## Question

**Is there a closed form for the electron temperature in an afterglow with elastic cooling?**

I am modelling the off phase of a pulsed discharge in mercury vapour. At switch-off the electrons have a temperature $T_0$ above the gas temperature $T_g$. In my model they then lose energy by elastic collisions with the atoms, described by one effective, constant momentum-transfer cross section $\sigma$.

The collision frequency $N\sigma v$ falls as the electrons slow down, so I cannot insert a fixed relaxation time. Can $T_e(t)$ still be written in closed form? What is the numerical factor in the rate, and how does the thermal motion of the atoms enter?

## Answer

Yes. For Maxwellian electrons of mass $m$ in a gas of much heavier atoms of mass $M$ and number density $N$,

$$T_e(t)=T_g\coth^2\!\left(\frac{at}{2}+c\right),\qquad a=\frac83\,\frac mM\,N\sigma\,\bar v(T_g),\qquad \coth c=\sqrt{\frac{T_0}{T_g}} .$$

Here $\bar v(T)=\sqrt{8k_BT/\pi m}$ is the mean speed of *electrons* at temperature $T$, and temperatures are in kelvin. The derivation goes from one collision to the average over both velocity distributions, and then integrates the resulting equation for $T_e$.

### Premises

1. For $t>0$ the plasma is uniform and free of fields. Electrons are neither created nor lost, and no energy is transported in space.
2. The atoms form a heat bath: they have a constant density $N$ and a Maxwellian distribution without drift at a constant temperature $T_g$.
3. The electrons have a Maxwellian distribution without drift at every instant, with $T_e(0)=T_0>T_g$. Electron–electron collisions are assumed to maintain this shape. They conserve the total electron energy and so add no term to the energy balance.
4. The electrons exchange energy with the rest of the system through binary, elastic, nonrelativistic collisions with atoms. Inelastic, superelastic and electron–ion collisions are excluded. The velocities of the two partners are uncorrelated before a collision.
5. The differential cross section depends on the relative speed and on the deflection angle $\chi$ in the centre-of-mass frame, and not on the azimuth $\varphi$. The momentum-transfer cross section

$$\sigma=\int(1-\cos\chi)\,\frac{d\sigma}{d\Omega}\,d\Omega$$

is independent of the relative speed.

The mass ratio $\delta=m/M$ is left arbitrary until step 4.

### 1. Energy exchanged in one collision

Let the electron have velocity $\mathbf v$ and the atom velocity $\mathbf w$. Define the centre-of-mass velocity, the relative velocity and the reduced mass:

$$\mathbf V=\frac{m\mathbf v+M\mathbf w}{m+M},\qquad \mathbf g=\mathbf v-\mathbf w,\qquad \mu=\frac{mM}{m+M}.$$

Then $\mathbf v=\mathbf V+(\mu/m)\,\mathbf g$, and with $g=|\mathbf g|$ the kinetic energy of the electron is

$$\varepsilon=\tfrac12 mV^2+\mu\,\mathbf V\cdot\mathbf g+\frac{\mu^2}{2m}\,g^2 .$$

Momentum conservation keeps $\mathbf V$ fixed, and energy conservation then keeps $g$ fixed. The collision therefore rotates $\mathbf g$ into a vector $\mathbf g'$ of the same length. The first and last terms of $\varepsilon$ are unchanged, so

$$\Delta\varepsilon=\mu\,\mathbf V\cdot(\mathbf g'-\mathbf g).$$

With orthogonal unit vectors $\mathbf e_1,\mathbf e_2$ perpendicular to $\mathbf g$,

$$\mathbf g'=\mathbf g\cos\chi+g\sin\chi\,(\mathbf e_1\cos\varphi+\mathbf e_2\sin\varphi).$$

By premise 5 all azimuths are equally likely, so the transverse part averages to zero:

$$\overline{\Delta\varepsilon}=-\mu\,(1-\cos\chi)\,\mathbf V\cdot\mathbf g. \tag{1}$$

### 2. The energy balance

Let $f_a(\mathbf w)$ be the velocity distribution of the atoms, normalised to one. An electron is scattered into $d\Omega$ by atoms in $d^3w$ at the rate $N f_a\,d^3w\;g\,(d\sigma/d\Omega)\,d\Omega$.

Multiply this rate by (1) and integrate over angles. The factor $1-\cos\chi$ turns the differential cross section into $\sigma$, which is constant and comes out of the velocity integrals. The mean energy of a Maxwellian electron is $\tfrac32k_BT_e$, and by premises 1, 3 and 4 nothing else changes it. Hence

$$\frac32k_B\frac{dT_e}{dt}=-N\mu\sigma\,\big\langle g\;\mathbf V\cdot\mathbf g\big\rangle , \tag{2}$$

where the brackets denote the average over both Maxwellians.

### 3. The average over two Maxwellians

Write the variances of one Cartesian velocity component as

$$p=\frac{k_BT_e}{m},\qquad q=\frac{k_BT_g}{M},\qquad s^2=p+q .$$

The partners are uncorrelated, so their joint distribution is proportional to $\exp(-v^2/2p-w^2/2q)$. To separate $\mathbf g$ from the other three variables, introduce $\mathbf U=(q\mathbf v+p\mathbf w)/s^2$. The inverse transformation is

$$\mathbf v=\mathbf U+\frac{p}{s^2}\,\mathbf g,\qquad \mathbf w=\mathbf U-\frac{q}{s^2}\,\mathbf g ,$$

and its Jacobian has modulus one. In the exponent the cross terms $\pm2\,\mathbf U\cdot\mathbf g/s^2$ cancel:

$$\frac{v^2}{p}+\frac{w^2}{q}=\frac{s^2}{pq}\,U^2+\frac{g^2}{s^2}.$$

Thus $\mathbf U$ and $\mathbf g$ are independent Gaussian vectors of zero mean, and each component of $\mathbf g$ has variance $s^2$. Substituting $\mathbf v$ and $\mathbf w$ into $\mathbf V$, and using $mp-Mq=k_B(T_e-T_g)$, gives

$$\mathbf V=\mathbf U+\frac{k_B(T_e-T_g)}{(m+M)\,s^2}\,\mathbf g .$$

The term in $\mathbf U$ contributes nothing to (2), because $\mathbf U$ has zero mean and is independent of $\mathbf g$. What remains is

$$\big\langle g\;\mathbf V\cdot\mathbf g\big\rangle=\frac{k_B(T_e-T_g)}{(m+M)\,s^2}\,\langle g^3\rangle . \tag{3}$$

The thermal motion of the atoms has supplied the term $-T_g$, which makes the net energy exchange vanish at equal temperatures.

The moments of $g$ follow from the substitution $x=g^2/2s^2$:

$$\langle g^n\rangle=\sqrt{\frac2\pi}\,\frac1{s^3}\int_0^\infty g^{n+2}e^{-g^2/2s^2}\,dg=\frac{2}{\sqrt\pi}\,(2s^2)^{n/2}\,\Gamma\!\left(\frac{n+3}{2}\right).$$

With $\Gamma(2)=1$ and $\Gamma(3)=2$,

$$\langle g\rangle=\sqrt{\frac{8s^2}{\pi}},\qquad \langle g^3\rangle=4s^2\langle g\rangle . \tag{4}$$

### 4. The equation for the temperature

Insert (3) and (4) into (2). The factor $s^2$ cancels, and the 4 from the third moment combines with the $\tfrac32$ from the mean energy to give $\tfrac83$:

$$\frac{dT_e}{dt}=-\frac83\,\frac{mM}{(m+M)^2}\,N\sigma\,\langle g\rangle\,(T_e-T_g). \tag{5}$$

Now $mM/(m+M)^2=\delta/(1+\delta)^2$ and $\langle g\rangle=\bar v(T_g)\sqrt{T_e/T_g+\delta}$. With

$$a=\frac83\,\frac mM\,N\sigma\,\bar v(T_g), \tag{6}$$

equation (5) becomes

$$\frac{dT_e}{dt}=-\frac{a}{(1+\delta)^2}\,\sqrt{\frac{T_e}{T_g}+\delta}\;\,(T_e-T_g). \tag{7}$$

As a last premise take $\delta\ll1$, and drop $\delta$ beside $1$ and beside $T_e/T_g$. Step 7 restores it. The cooling equation is then

$$\frac{dT_e}{dt}=-a\,\sqrt{\frac{T_e}{T_g}}\;(T_e-T_g). \tag{8}$$

### 5. Integration

Put $y=\sqrt{T_e/T_g}$, with initial value $y_0=\sqrt{T_0/T_g}>1$. Since $dT_e/dt=2T_g\,y\,dy/dt$, one factor $y$ cancels from (8):

$$\frac{dy}{dt}=-\frac a2\,(y^2-1). \tag{9}$$

The constant $y=1$ solves (9), and the right-hand side is smooth. By the uniqueness theorem for ordinary differential equations, a solution that starts above 1 stays above 1. In that range

$$\operatorname{arcoth}y=\frac12\ln\frac{y+1}{y-1},\qquad \frac{d}{dy}\operatorname{arcoth}y=-\frac{1}{y^2-1}.$$

Equation (9) therefore says that $\operatorname{arcoth}y$ grows at the constant rate $a/2$. Integrating from $t=0$ gives $\operatorname{arcoth}y=at/2+c$ with $c=\operatorname{arcoth}y_0$, that is

$$\boxed{\,T_e(t)=T_g\coth^2\!\left(\frac{at}{2}+c\right),\qquad \coth c=\sqrt{\frac{T_0}{T_g}}\,} \tag{10}$$

This holds for $t\ge0$ under premises 1–5, to leading order in $m/M$.

### 6. Consequences

**Cooling time.** Let $T_1$ lie between $T_g$ and $T_0$, and put $y_1=\sqrt{T_1/T_g}$. Solving (10) for the time at which $T_e=T_1$ gives

$$t_1=\frac1a\ln\!\left[\frac{y_1+1}{y_1-1}\cdot\frac{y_0-1}{y_0+1}\right]<\frac1a\ln\frac{y_1+1}{y_1-1}. \tag{11}$$

The bound follows from $(y_0-1)/(y_0+1)<1$ and does not contain $T_0$. Within the model, an off phase of that length brings the electrons below $T_1$ whatever their initial temperature.

**Late times.** From $\coth^2x-1=4e^{-2x}/(1-e^{-2x})^2$ and $e^{-2c}=(y_0-1)/(y_0+1)$,

$$T_e-T_g\simeq4T_g\,\frac{y_0-1}{y_0+1}\,e^{-at}\qquad(at\gg1).$$

So $1/a$ is the time constant of the final approach to the gas temperature.

**Cold gas.** The addition theorem for $\coth$ turns (10) into

$$y=\frac{y_0+\tanh(at/2)}{1+y_0\tanh(at/2)} .$$

Let $T_g\to0$ at fixed $T_0$, $N$ and $t$. Then $a\to0$ and $y_0\to\infty$, while the initial rate $a_0=ay_0=\tfrac83(m/M)N\sigma\bar v(T_0)$ stays fixed. Dividing $y$ by $y_0$ and squaring gives the algebraic decay

$$T_e\to\frac{T_0}{(1+a_0t/2)^2}.$$

**Fixed relaxation times.** By (8), $d\ln(T_e-T_g)/dt=-ay$, and for $t>0$ the rate $ay$ lies between $a$ and $a_0$. Integration gives

$$T_g+(T_0-T_g)\,e^{-a_0t}<T_e(t)<T_g+(T_0-T_g)\,e^{-at}. \tag{12}$$

Freezing the rate at its initial value cools the electrons too fast, and freezing it at its final value cools them too slowly.

### 7. Restoring the mass ratio

In (7) put $z^2=(T_e/T_g+\delta)/(1+\delta)$, so that $T_e/T_g-1=(1+\delta)(z^2-1)$. Then

$$\frac{dz}{dt}=-\frac{a'}{2}\,(z^2-1),\qquad a'=\frac{a}{(1+\delta)^{3/2}} .$$

This has the form of (9). With $z_0$ the value of $z$ at $T_e=T_0$, the solution for any mass ratio is

$$T_e=T_g\left[(1+\delta)\coth^2\!\left(\frac{a't}{2}+c'\right)-\delta\right],\qquad \coth c'=z_0 . \tag{13}$$

The cooling time is given by (11) with $a'$ in place of $a$ and $z$ in place of $y$. Comparing the two times measures the effect of dropping $\delta$.

### 8. Numbers for a model mercury afterglow

Take atoms of mass $M$ = 200.59 amu at a pressure $P$ = 20 Pa and a temperature $T_g$ = 400 K, with electrons starting at $T_0$ = 10000 K. For the effective cross section take the assumed value $\sigma$ = 10⁻¹⁸ m². The results below rest on this assumption and belong to the model, not to real mercury vapour.

The ideal-gas law gives $N=P/k_BT_g$ = 3.62 × 10²¹ m⁻³. The mass ratio is $\delta$ = 2.73 × 10⁻⁶, and the mean electron speed at the gas temperature is $\bar v(T_g)$ = 124 km/s. Equation (6) then gives $1/a$ = 0.305 ms. The initial condition gives $y_0$ = 5, $c$ = 0.203 and $1/a_0$ = 0.0609 ms.

| $t$ (ms) | Lower bound in (12) (K) | $T_e$ from (10) (K) | Upper bound in (12) (K) |
|---|---|---|---|
| 0.02 | 7314 | 7478 | 9390 |
| 0.1 | 2261 | 3243 | 7314 |
| 0.2 | 760.7 | 1693 | 5380 |
| 0.5 | 402.6 | 672.7 | 2261 |
| 1 | 400.0 | 442.2 | 760.7 |

By (11), the electrons reach $T_1$ = 800 K after $t_1$ = 0.414 ms, and no initial temperature can make this time exceed 0.537 ms. Keeping the mass ratio as in (13) lengthens $t_1$ by a fraction of 5.1 × 10⁻⁶.

The two exponentials in (12) reach the same temperature after 0.194 ms and 0.968 ms. In this model afterglow, a relaxation time fixed at either its initial or its final value therefore misses the required off time by more than a factor of two.

The curve of the closed form (10) leaves $T_0$ along the lower bound in (12) and then bends away as the collisions become less frequent, so that it crosses $T_1$ = 800 K well after the lower bound and well before the upper one. The figure shows these three temperatures on a logarithmic axis against the time after switch-off, for $T_0$ = 10000 K, $T_g$ = 400 K, $P$ = 20 Pa and the assumed $\sigma$ = 10⁻¹⁸ m².

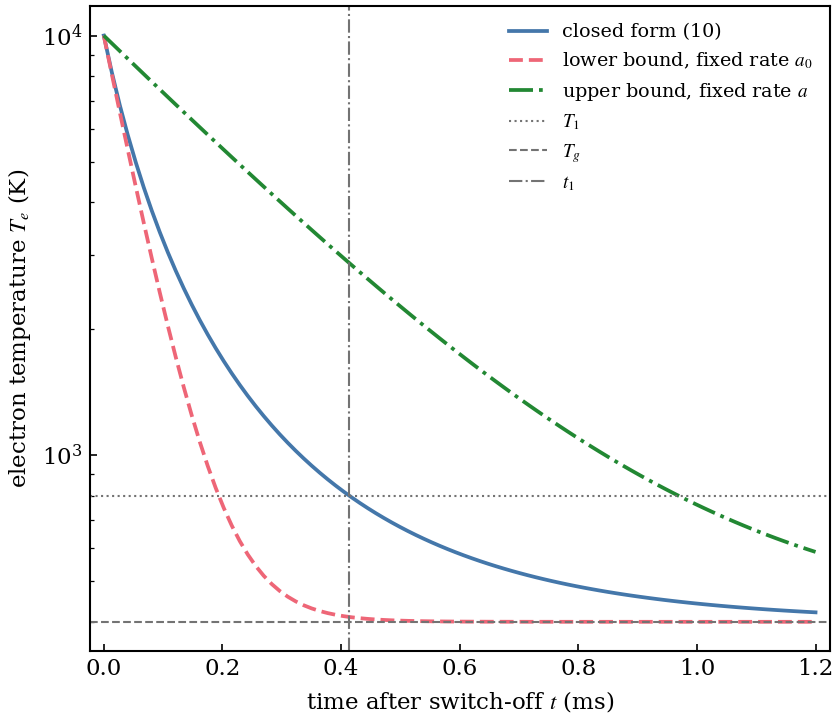

